\section*{Dilution law in the far wake of a tool}

\subsection*{1. Statement}

A body of drag area $C_DA$ stands in a uniform stream of speed $U$ and releases particles into its wake at the rate $G$ (number per time). At distance $x$ downstream, in the self-similar turbulent far wake, the width $\ell$ and the peak mean concentration $c_0$ obey
\begin{equation}
\ell\propto (C_DA\,x)^{1/3},\qquad
c_0\propto \frac{G}{U\,(C_DA\,x)^{2/3}} .
\end{equation}
Sections 3 to 5 derive the exponents from conservation and similarity. Section 6 adds a closure and obtains the prefactors.

\subsection*{2. Premises and conventions}

Cylindrical coordinates $(x,r)$ are used, with $x$ along the stream and $r$ the distance from the wake axis. Overbars and angle brackets denote time means, primes denote fluctuations, and a prime on a function of one variable denotes its derivative. The mean velocity is $(\bar u,\bar v)$, and the velocity deficit is $u_d=U-\bar u$. The abbreviation $B=C_DA$ is used throughout.

\begin{enumerate}
\item The flow is incompressible, statistically steady and axisymmetric without swirl. The outer stream is uniform, and the tunnel walls lie outside the wake.
\item The drag on the body is $D=\tfrac12\rho U^2B$, with $\rho$ the gas density. No other body adds drag to the wake.
\item The deficit is small: $\varepsilon=u_0/U\ll1$, where $u_0(x)$ is the deficit on the axis.
\item The wake is self-similar. With $\eta=r/\ell(x)$,
\begin{equation}
u_d=u_0f(\eta),\quad \langle u'v'\rangle=u_0^2\,g(\eta),\quad
\bar c=c_0h(\eta),\quad \langle c'v'\rangle=u_0c_0\,q(\eta),
\end{equation}
with $f(0)=h(0)=1$. The profiles are smooth and decay fast enough for the integrals below to converge.
\item The remaining velocity moments and the pressure deviation divided by $\rho$ scale as $u_0^2$. The axial turbulent particle flux scales as $u_0c_0$.
\item Molecular viscosity and molecular diffusion are omitted.
\item Particles follow the gas, do not settle, deposit or coagulate, and do not alter the flow. The concentration $\bar c$ is the excess over a uniform background.
\item The distance $x$ is counted from the virtual origin, the point at which the far-wake law extrapolates to $\ell=0$.
\end{enumerate}

\subsection*{3. Two conserved integrals}

\paragraph{Momentum.} Take a wide cylinder around the body, with its downstream face in the wake. The gas entering the upstream face carries axial momentum at the rate $\rho\int U^2\,dS$. The downstream face passes less mass than the upstream face, so the mass flow $\rho\int(U-\bar u)\,dS$ leaves through the side, where the axial velocity is $U$. The momentum lost by the gas equals the drag:
\begin{align}
D&=\rho\int U^2\,dS-\rho\int\bar u^2\,dS-\rho U\int(U-\bar u)\,dS\notag\\
&=\rho\int\bar u\,(U-\bar u)\,dS .
\end{align}
By premise 5 the turbulent normal stress and the pressure add terms of order $\rho u_0^2\ell^2$. The retained integral has order $\rho Uu_0\ell^2$, so these terms are smaller by the factor $\varepsilon$. Replacing $\bar u$ by $U$ in the first factor is a change of the same relative order. To leading order,
\begin{equation}
\int_0^\infty u_d\,2\pi r\,dr=\tfrac12UB .
\end{equation}
Inserting the similarity form gives
\begin{equation}
u_0\ell^2 I_f=\tfrac12UB,\qquad I_f=2\pi\int_0^\infty\eta f\,d\eta .
\label{mom}
\end{equation}
Since $I_f$ is a number, $u_0\ell^2$ does not depend on $x$.

\paragraph{Particles.} In the steady state the excess particle flow through each plane downstream of the source is $G$. Its mean advective part is $\int\bar u\,\bar c\,dS$. The deficit in $\bar u$ and the axial turbulent flux each contribute at relative order $\varepsilon$. To leading order,
\begin{equation}
G=U\int_0^\infty\bar c\,2\pi r\,dr=Uc_0\ell^2I_h,\qquad
I_h=2\pi\int_0^\infty\eta h\,d\eta .
\label{part}
\end{equation}
Hence $c_0\ell^2$ does not depend on $x$ either. Dilution is now reduced to finding $\ell(x)$.

\subsection*{4. Width from the momentum equation}

The axial mean momentum equation without viscosity is
\begin{equation}
\bar u\,\partial_x\bar u+\bar v\,\partial_r\bar u
=-\frac1\rho\partial_x\bar p-\partial_x\langle u'^2\rangle
-\frac1r\partial_r\big(r\langle u'v'\rangle\big).
\end{equation}
Estimate its terms for power laws in $x$, for which $\partial_x$ brings a factor of order $1/x$ and $\partial_r$ one of order $1/\ell$. Continuity, $r^{-1}\partial_r(r\bar v)=\partial_xu_d$, gives $\bar v\sim u_0\ell/x$.

\begin{itemize}
\item The linear advection term $U\partial_xu_d$ has order $Uu_0/x$.
\item The terms $u_d\partial_xu_d$, $\bar v\,\partial_ru_d$, $\partial_x\langle u'^2\rangle$ and $\rho^{-1}\partial_x\bar p$ have order $u_0^2/x$, smaller by the factor $\varepsilon$.
\item The shear-stress term has order $u_0^2/\ell$. It balances the linear advection when $\ell/x\sim\varepsilon$, so the wake is slender.
\end{itemize}

With $\bar u=U-u_d$, the leading-order equation is
\begin{equation}
U\,\partial_xu_d=\frac1r\,\partial_r\big(r\langle u'v'\rangle\big).
\label{lin}
\end{equation}

At fixed $r$, $\partial_x\eta=-\eta\ell'/\ell$. The constancy of $u_0\ell^2$ gives $u_0'=-2u_0\ell'/\ell$. Therefore
\begin{equation}
\partial_xu_d=u_0'f-u_0\frac{\ell'}{\ell}\eta f'
=-u_0\frac{\ell'}{\ell}\,(2f+\eta f')
=-u_0\frac{\ell'}{\ell}\,\frac1\eta\,(\eta^2f)' .
\end{equation}
The right side of (\ref{lin}) is $(u_0^2/\ell)\,\eta^{-1}(\eta g)'$. Multiplying both sides by $\eta\ell/u_0^2$ leaves
\begin{equation}
-\frac{U\ell'}{u_0}\,(\eta^2f)'=(\eta g)' .
\end{equation}
Integrate from the axis, where $\eta^2f$ and $\eta g$ vanish, and divide by $\eta$:
\begin{equation}
g(\eta)=-\beta\,\eta f(\eta),\qquad \beta=\frac{U\ell'}{u_0}.
\label{g}
\end{equation}
Fix any $\eta>0$ with $f(\eta)\neq0$. Then $g$ and $\eta f$ are fixed numbers, so $\beta$ is independent of $x$. It is positive for a growing wake.

Elimination of $u_0$ with (\ref{mom}) yields
\begin{equation}
\ell'=\beta\frac{u_0}{U}=\frac{\beta B}{2I_f\,\ell^2}
\quad\Longrightarrow\quad
\ell^2\ell'=\frac{\beta B}{2I_f}.
\end{equation}
Integration from $\ell=0$ at $x=0$ gives
\begin{equation}
\ell=\left(\frac{3\beta}{2I_f}\right)^{1/3}(Bx)^{1/3}.
\label{width}
\end{equation}
From (\ref{mom}), $u_0\propto UB^{1/3}x^{-2/3}$. Thus $\varepsilon$ falls downstream, which agrees with premise 3, and both scales are power laws, as the estimates supposed.

\subsection*{5. Peak concentration}

Inserting (\ref{width}) in the particle balance (\ref{part}) gives
\begin{equation}
c_0=\frac{G}{UI_h\ell^2}
=\frac1{I_h}\left(\frac{2I_f}{3\beta}\right)^{2/3}
\frac{G}{U\,(Bx)^{2/3}} .
\label{general}
\end{equation}
The factor in front is a pure number. The dimensions agree: $Bx$ is a volume, its power $2/3$ is an area, and $U$ times an area is a volume flow. The wake therefore dilutes the source as if $G$ were mixed into a volume flow proportional to $U(Bx)^{2/3}$.

\subsection*{6. Profiles and prefactors from a closure}

Let the shear stress follow an eddy viscosity that is uniform across the wake, and let the particle flux follow the same viscosity divided by a constant turbulent Schmidt number $\sigma$:
\begin{equation}
\langle u'v'\rangle=\nu_t\,\partial_ru_d,\qquad
\langle c'v'\rangle=-\frac{\nu_t}{\sigma}\,\partial_r\bar c,\qquad
\nu_t=K\,u_0\ell .
\end{equation}
The sign of the first relation follows from $\langle u'v'\rangle=-\nu_t\,\partial_r\bar u$ and $\bar u=U-u_d$. The number $K$ is a parameter of the closure.

\paragraph{Deficit profile.} The closure gives $g=Kf'$, so (\ref{g}) becomes $Kf'=-\beta\eta f$, with the solution $f=\exp[-(\beta/K)\,\eta^2/2]$. The scale $\ell$ has so far been free up to a constant factor. Fix it as the standard deviation of the Gaussian in one transverse direction. This choice means $\beta=K$, and
\begin{equation}
f=e^{-\eta^2/2},\qquad I_f=2\pi\int_0^\infty\eta\,e^{-\eta^2/2}\,d\eta=2\pi .
\end{equation}
Equations (\ref{width}) and (\ref{mom}) then read
\begin{equation}
\ell=\left(\frac{3K\,C_DA\,x}{4\pi}\right)^{1/3},\qquad
\frac{u_0}{U}=\frac{C_DA}{4\pi\ell^2}.
\label{ellK}
\end{equation}

\paragraph{Concentration profile.} To leading order, by the same estimates as in Section 4, the mean particle balance is
\begin{equation}
U\,\partial_x\bar c=-\frac1r\,\partial_r\big(r\langle c'v'\rangle\big).
\end{equation}
Since $c_0\ell^2$ is constant, the left side is $-Uc_0(\ell'/\ell)\,\eta^{-1}(\eta^2h)'$. The right side is $-(u_0c_0/\ell)\,\eta^{-1}(\eta q)'$. Integration from the axis gives $q=\beta\eta h=K\eta h$. The closure gives $q=-(K/\sigma)h'$. Equating the two,
\begin{equation}
h'=-\sigma\eta h\quad\Longrightarrow\quad h=e^{-\sigma\eta^2/2}.
\end{equation}
The profile decreases with $\eta$, so the peak lies on the axis. Its integral is $I_h=2\pi/\sigma$, and (\ref{part}) becomes
\begin{equation}
c_0=\frac{\sigma G}{2\pi U\ell^2}.
\label{c0ell}
\end{equation}
With the width from (\ref{ellK}),
\begin{equation}
\boxed{\;c_0=P\,\frac{G}{U\,(C_DA\,x)^{2/3}},\qquad
P=\frac{\sigma}{2\pi}\left(\frac{4\pi}{3K}\right)^{2/3}\;}
\label{final}
\end{equation}
The complete mean field is $\bar c(x,r)=c_0(x)\exp[-\sigma r^2/(2\ell^2)]$.

\subsection*{7. Consequences}

\paragraph{Distance.} Doubling $x$ multiplies the peak by 0.630. To bring the peak down to a level $c_*$, solve (\ref{c0ell}) for $\ell$ and insert it in (\ref{ellK}):
\begin{equation}
x_*=\frac{4\pi}{3K\,C_DA}\left(\frac{\sigma G}{2\pi Uc_*}\right)^{3/2}.
\end{equation}

\paragraph{Speed and drag.} At fixed $C_D$, $K$ and $\sigma$, the width is independent of $U$ and the peak varies as $1/U$. At fixed $G$, $U$ and $x$, a larger drag area gives a wider wake and a lower peak.

\paragraph{Link to the deficit.} Dividing (\ref{c0ell}) by $u_0$ from (\ref{ellK}) removes the width:
\begin{equation}
\frac{c_0}{u_0}=\frac{2\sigma G}{U^2C_DA}.
\end{equation}
The peak concentration and the axis deficit thus decay in a fixed ratio.

\paragraph{Size of the discarded terms.} The Gaussian profiles give two of the order-$\varepsilon$ terms explicitly. In the drag integral, the discarded part relative to the retained part is
\begin{equation}
\frac{\int u_d^2\,dS}{U\int u_d\,dS}=\frac{\varepsilon}{2}.
\end{equation}
In the particle flow, the corresponding ratio is
\begin{equation}
\frac{\int u_d\,\bar c\,dS}{U\int\bar c\,dS}
=\varepsilon\,\frac{1/(1+\sigma)}{1/\sigma}
=\frac{\varepsilon\,\sigma}{1+\sigma}.
\end{equation}

\paragraph{Walls.} The fraction of the particle flow outside a radius $b$ is
\begin{equation}
\Phi(b)=\sigma\int_{b/\ell}^{\infty}\eta\,e^{-\sigma\eta^2/2}\,d\eta
=e^{-\sigma b^2/(2\ell^2)} .
\end{equation}
A small $\Phi$ at the wall radius makes the open-stream form of the particle balance self-consistent.

\subsection*{8. Illustration: spherical sensor housing in a test tunnel}

A spherical housing of diameter $d=$ 0.1~m stands on the axis of a round tunnel of radius $b=$ 0.6~m. The air speed is $U=$ 1~m\,s$^{-1}$, and the housing releases $G=$ 50 particles per second into its wake. The peak level is sought at $x=$ 3~m.

The model parameters are assumed: $C_D=$ 0.4, $K=$ 0.4, $\sigma=$ 0.7, and a kinematic viscosity of the gas $\nu=$ 15~square millimetres per second. The virtual origin is assumed to lie at the centre of the sphere, and the drag of the support is left out.

\paragraph{Drag area.} With the frontal area $A=\pi d^2/4$, $C_DA=$ 31.4~cm$^2$.

\paragraph{Width and deficit.} Equation (\ref{ellK}) gives $\ell=$ 9.65~cm and $u_0/U=$ 0.0268.

\paragraph{Peak.} The prefactor in (\ref{final}) is $P=$ 0.533, and the scale $G/[U(C_DAx)^{2/3}]$ is 1120~m$^{-3}$. Their product is the peak mean excess concentration,
\begin{equation}
c_0=\text{598}\ \mathrm{m^{-3}} .
\end{equation}
By the Gaussian profile of Section 6, the concentration falls to half of this value at the radius 13.6~cm.

The mean excess concentration $\bar c$ is plotted against the distance $r$ from the wake axis at $x=$ 1.5, 3 and 6~m, with $U=$ 1~m\,s$^{-1}$, $G=$ 50~s$^{-1}$, $C_DA=$ 31.4~cm$^2$, $K=$ 0.4 and $\sigma=$ 0.7 held fixed. Each doubling of $x$ lowers the peak and widens the profile. The curves cross, so that far from the axis the concentration is higher at the stations farther downstream.

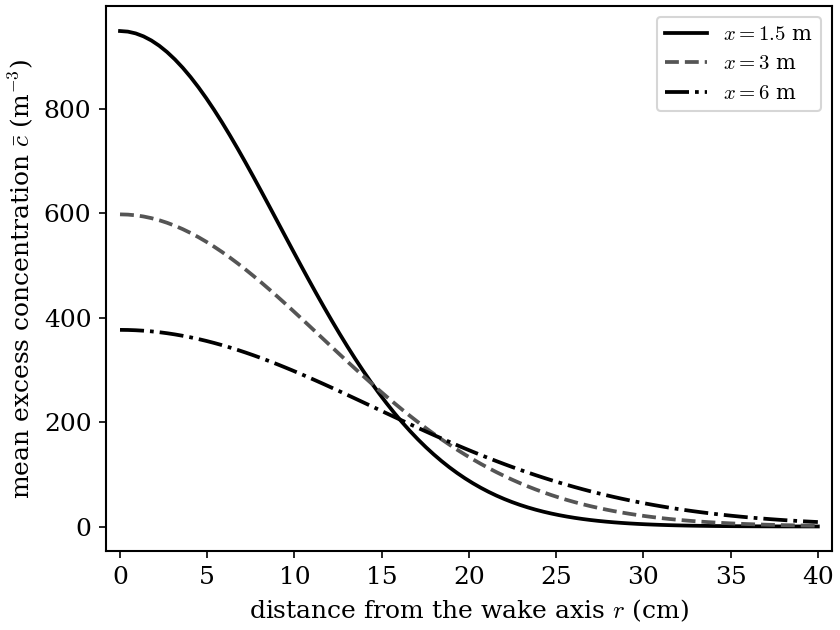

\paragraph{Checks of the premises.} The discarded deficit terms of Section 7 are 1.3\,\% of the drag integral and 1.1\,\% of the particle flow. The fraction $\Phi(b)$ is 1.3 × 10⁻⁶. The ratio $\nu_t/\nu=Ku_0\ell/\nu$ is 69, so the eddy viscosity of the model exceeds the molecular one at this station. The value of $c_0$ is that of the model with its assumed $C_D$, $K$, $\sigma$ and virtual origin.